# Poole-Frenkel lowering is twice the Schottky lowering

## Statement

An electron trap in an insulator is neutral when filled and carries the charge $+q$ once its electron has left. In a uniform field of magnitude $F$, in a medium of permittivity $\varepsilon$, the barrier for over-the-top emission of the electron is lowered by

$$
\Delta_{\mathrm{PF}}=\sqrt{\frac{q^{3}F}{\pi\varepsilon}} .
$$

The barrier for emission from a plane metal contact into the same medium, at the same field, is lowered by

$$
\Delta_{\mathrm{S}}=\sqrt{\frac{q^{3}F}{4\pi\varepsilon}} ,
$$

and therefore

$$
\Delta_{\mathrm{PF}}=2\,\Delta_{\mathrm{S}} .
$$

The barrier tops lie at the distances

$$
x_{\mathrm{PF}}=\sqrt{\frac{q}{4\pi\varepsilon F}},\qquad
x_{\mathrm{S}}=\sqrt{\frac{q}{16\pi\varepsilon F}}=\frac{x_{\mathrm{PF}}}{2}
$$

from the trap centre and from the metal surface, respectively.

## Conventions

- $q>0$ is the elementary charge, so the electron has charge $-q$.
- $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute permittivity, in SI units.
- $U$ is the potential energy of the electron, and all lowerings are energies.
- The coordinate $x$ increases in the direction of the force that the applied field exerts on the electron. This direction is antiparallel to the field vector. The applied field contributes $-qFx$ to $U$.
- The energy zero is the conduction-band edge at $x=0$ without the Coulomb or image term.

## Premises

1. The insulator is a homogeneous, isotropic, linear dielectric. The same $\varepsilon$ enters both problems.
2. The applied field is uniform. For the contact it is normal to the metal surface and drives electrons away from the metal.
3. The emptied trap acts as a fixed point charge $+q$ at all distances $r\ge d$ from its centre, with $d<x_{\mathrm{PF}}$. Interactions with electrodes and other traps are left out.
4. The metal is a perfect conductor filling the half-space $x<0$. The classical image energy applies at $x\ge d$, with $d<x_{\mathrm{S}}$.
5. In the regions closer than $d$, the potential energy nowhere exceeds the barrier top found outside them, with or without the field.
6. The filled trap level lies at $-E_i$ and the metal Fermi level at $-\Phi$, both independent of $F$. The field is low enough that $\Delta_{\mathrm{PF}}<E_i$ and $\Delta_{\mathrm{S}}<\Phi$.
7. Emission is classical motion over the barrier. The barrier height is the energy of the lowest pass minus the energy of the initial level.

## Proof

### Step 1: an inequality that serves both problems

Both potential energies will have the form

$$
U(x)=-\frac{a}{x}-fx,\qquad x>0,\quad a>0,\quad f=qF>0 .
$$

Expanding the square on the right-hand side verifies the identity

$$
\frac{a}{x}+fx-2\sqrt{af}=\left(\sqrt{\frac{a}{x}}-\sqrt{fx}\right)^{2}\ge 0 .
$$

Equality requires $a/x=fx$, that is, $x=x_0=\sqrt{a/f}$. Hence $U$ has the maximum

$$
U(x_0)=-2\sqrt{af}
$$

at $x_0$. The derivative $U'(x)=a/x^2-f$ is positive below $x_0$ and negative above it, so an electron that has passed $x_0$ moves downhill from there on.

Without the field, $U=-a/x$ rises towards zero at large distance, and its upper limit is 0. The field thus lowers the barrier top by

$$
\Delta=0-U(x_0)=2\sqrt{af}.
$$

At $x_0$ the two terms contribute equally: $a/x_0=fx_0=\sqrt{af}$.

### Step 2: the trap

After emission, the electron of charge $-q$ is attracted by the fixed charge $+q$ at distance $x$. Coulomb's law in the dielectric gives the interaction energy $-q^2/(4\pi\varepsilon x)$. Along the direction of the applied force,

$$
U_{\mathrm{PF}}(x)=-\frac{q^{2}}{4\pi\varepsilon x}-qFx .
$$

This is the form of Step 1 with $a_{\mathrm{PF}}=q^2/(4\pi\varepsilon)$. Therefore

$$
x_{\mathrm{PF}}=\sqrt{\frac{q^{2}}{4\pi\varepsilon\,qF}}=\sqrt{\frac{q}{4\pi\varepsilon F}},
$$

$$
\Delta_{\mathrm{PF}}=2\sqrt{\frac{q^{2}}{4\pi\varepsilon}\,qF}
=\sqrt{\frac{4q^{3}F}{4\pi\varepsilon}}
=\sqrt{\frac{q^{3}F}{\pi\varepsilon}} .
$$

### Step 3: the pass along the field is the lowest one

The trap is a centre in three dimensions, so it must be shown that no sideways path avoids the barrier of Step 2. Let $r$ be the distance from the trap and $\theta$ the angle to the direction of the applied force. Then

$$
U(r,\theta)=-\frac{a_{\mathrm{PF}}}{r}-fr\cos\theta .
$$

On the sphere $r=x_{\mathrm{PF}}$ both $a_{\mathrm{PF}}/r$ and $fr$ equal $\sqrt{a_{\mathrm{PF}}f}$, which gives

$$
U(x_{\mathrm{PF}},\theta)=-2\sqrt{a_{\mathrm{PF}}f}+\sqrt{a_{\mathrm{PF}}f}\,(1-\cos\theta)\ \ge\ -2\sqrt{a_{\mathrm{PF}}f}.
$$

An escaping electron starts inside this sphere and ends outside it, so its path crosses the sphere. At the crossing its potential energy is at least $-2\sqrt{a_{\mathrm{PF}}f}$. The straight path at $\theta=0$ has this value as its maximum, by Step 1 and premise 5. The lowest pass therefore has the energy $-\Delta_{\mathrm{PF}}$, and the ionisation barrier is

$$
B_{\mathrm{PF}}=-\Delta_{\mathrm{PF}}-(-E_i)=E_i-\Delta_{\mathrm{PF}} .
$$

### Step 4: the image energy at the metal

Place the electron at distance $x$ from the metal surface. The potential of the electron together with a fictitious charge $+q$ at $-x$ vanishes on the surface, because each surface point is equally far from both charges. This pair also has the correct source in the insulator and vanishes at infinity. By the uniqueness theorem for Poisson's equation it gives the field in the insulator. The uniform applied field is normal to the surface and leaves it an equipotential, so the two solutions may be added.

The distance between the electron and its image is $2x$. The force on the electron points towards the metal and has the magnitude

$$
\frac{q^{2}}{4\pi\varepsilon(2x)^{2}}=\frac{q^{2}}{16\pi\varepsilon x^{2}} .
$$

With zero image energy at infinite distance, integration of this force gives

$$
U_{\mathrm{im}}(x)=-\int_x^{\infty}\frac{q^{2}}{16\pi\varepsilon s^{2}}\,ds
=-\frac{q^{2}}{16\pi\varepsilon x} .
$$

The Coulomb energy of two independent point charges at separation $2x$ would be $-q^2/(8\pi\varepsilon x)$. The image energy is half of this, because the image moves as the electron moves and the force has to be integrated with the separation $2s$ at each electron position $s$.

### Step 5: the contact

Adding the applied field gives

$$
U_{\mathrm{S}}(x)=-\frac{q^{2}}{16\pi\varepsilon x}-qFx .
$$

This is the form of Step 1 with $a_{\mathrm{S}}=q^2/(16\pi\varepsilon)$. Therefore

$$
x_{\mathrm{S}}=\sqrt{\frac{q}{16\pi\varepsilon F}},\qquad
\Delta_{\mathrm{S}}=2\sqrt{\frac{q^{2}}{16\pi\varepsilon}\,qF}
=\sqrt{\frac{q^{3}F}{4\pi\varepsilon}} .
$$

Here $U_{\mathrm{S}}$ depends on $x$ alone. Every path from the metal into the depth of the insulator crosses the plane $x=x_{\mathrm{S}}$, where the energy is $-\Delta_{\mathrm{S}}$. The emission barrier is thus

$$
B_{\mathrm{S}}=\Phi-\Delta_{\mathrm{S}} .
$$

### Step 6: the ratio

The two problems share $f=qF$ and differ in the coefficient of $1/x$:

$$
\frac{a_{\mathrm{PF}}}{a_{\mathrm{S}}}=\frac{q^{2}/(4\pi\varepsilon)}{q^{2}/(16\pi\varepsilon)}=4 .
$$

Since $\Delta=2\sqrt{af}$ and $x_0=\sqrt{a/f}$, both the lowering and the distance of the barrier top scale as $\sqrt a$. Hence

$$
\frac{\Delta_{\mathrm{PF}}}{\Delta_{\mathrm{S}}}=\frac{x_{\mathrm{PF}}}{x_{\mathrm{S}}}=\sqrt4=2 .
$$

One factor 2 in $a$ comes from the separation, which is $x$ for the trap and $2x$ for the image. The other comes from the motion of the image. The square root turns their product 4 into 2. $\blacksquare$

## Consequences

**Charge state.** If emission leaves a centre of charge $+Zq$, with $Z$ a positive integer, the coefficient $a_{\mathrm{PF}}$ is multiplied by $Z$. The lowering becomes $\sqrt Z\,\Delta_{\mathrm{PF}}=2\sqrt Z\,\Delta_{\mathrm{S}}$. The factor 2 thus belongs to $Z=1$, the trap that is neutral when filled with the electron it emits. A trap that is neutral when empty leaves no Coulomb term behind: $a=0$, and the square-root lowering is absent.

**Thermal emission.** Add the premise that each emission rate is a field-independent prefactor times $\exp(-B/k_{\mathrm B}T)$. Relative to the same expression with the zero-field barrier, the rate is then enhanced by

$$
g=\exp\!\left(\frac{\Delta}{k_{\mathrm B}T}\right),\qquad g_{\mathrm{PF}}=g_{\mathrm{S}}^{2} .
$$

The logarithm of the rate is linear in $\sqrt F$, and its slope for the trap is twice that for the contact.

**Permittivity from a slope.** Let $m$ be the slope of the logarithm of the rate against $\sqrt F$, and let $\beta=m\,k_{\mathrm B}T$. Solving $\beta=\Delta/\sqrt F$ for the permittivity gives

$$
\varepsilon=\frac{q^{3}}{\pi\beta^{2}}\quad\text{(trap)},\qquad
\varepsilon=\frac{q^{3}}{4\pi\beta^{2}}\quad\text{(contact)} .
$$

The same slope therefore yields a permittivity four times larger when it is assigned to the trap than when it is assigned to the contact.

## Numerical illustration: oxygen-vacancy donors in a model HfO₂ layer

The oxygen vacancy is modelled as a donor that is neutral when filled and has charge $+q$ after releasing one electron. The field in the oxide is 10⁶ V/cm and the temperature is 300 K. The model parameters are an assumed relative permittivity of 5, an assumed zero-field ionisation energy $E_i$ of 1.2 eV, an assumed zero-field contact barrier $\Phi$ of 2 eV and an assumed short-range distance $d$ of 0.3 nm for both trap and contact. The results belong to this model.

For the vacancy:

- The barrier top lies 1.70 nm from the trap centre, outside the short-range region.
- The lowering $\Delta_{\mathrm{PF}}$ is 339.4 meV.
- The ionisation barrier falls from 1.2 eV to 0.861 eV.
- With the Boltzmann rate premise, the enhancement $g_{\mathrm{PF}}$ is 5.03 × 10⁵.

For the metal contact:

- The barrier top lies 0.849 nm from the metal surface, outside the short-range region.
- The lowering $\Delta_{\mathrm{S}}$ is 169.7 meV.
- The emission barrier falls from 2 eV to 1.83 eV.
- With the Boltzmann rate premise, the enhancement $g_{\mathrm{S}}$ is 709.

The ratio $\Delta_{\mathrm{PF}}/\Delta_{\mathrm{S}}$ is 2, and $g_{\mathrm{PF}}$ is the square of $g_{\mathrm{S}}$.

The barrier top of the trap lies twice as far below the energy zero as that of the contact, and at twice the distance. The curves are the potential energies $U_{\mathrm{PF}}$ and $U_{\mathrm{S}}$ along the applied force, from $x=d$ outwards, at a fixed field of 10⁶ V/cm and a relative permittivity of 5. The horizontal lines mark the energies $-\Delta_{\mathrm{PF}}$ and $-\Delta_{\mathrm{S}}$ of the two barrier tops.

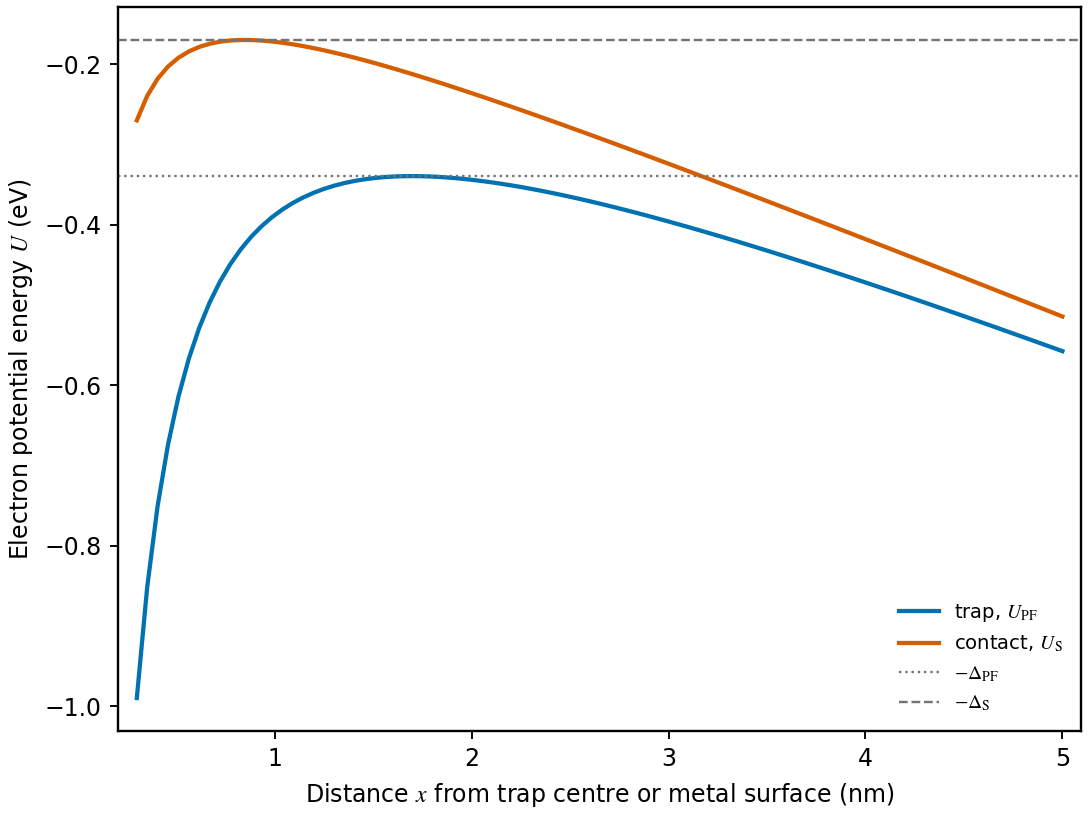

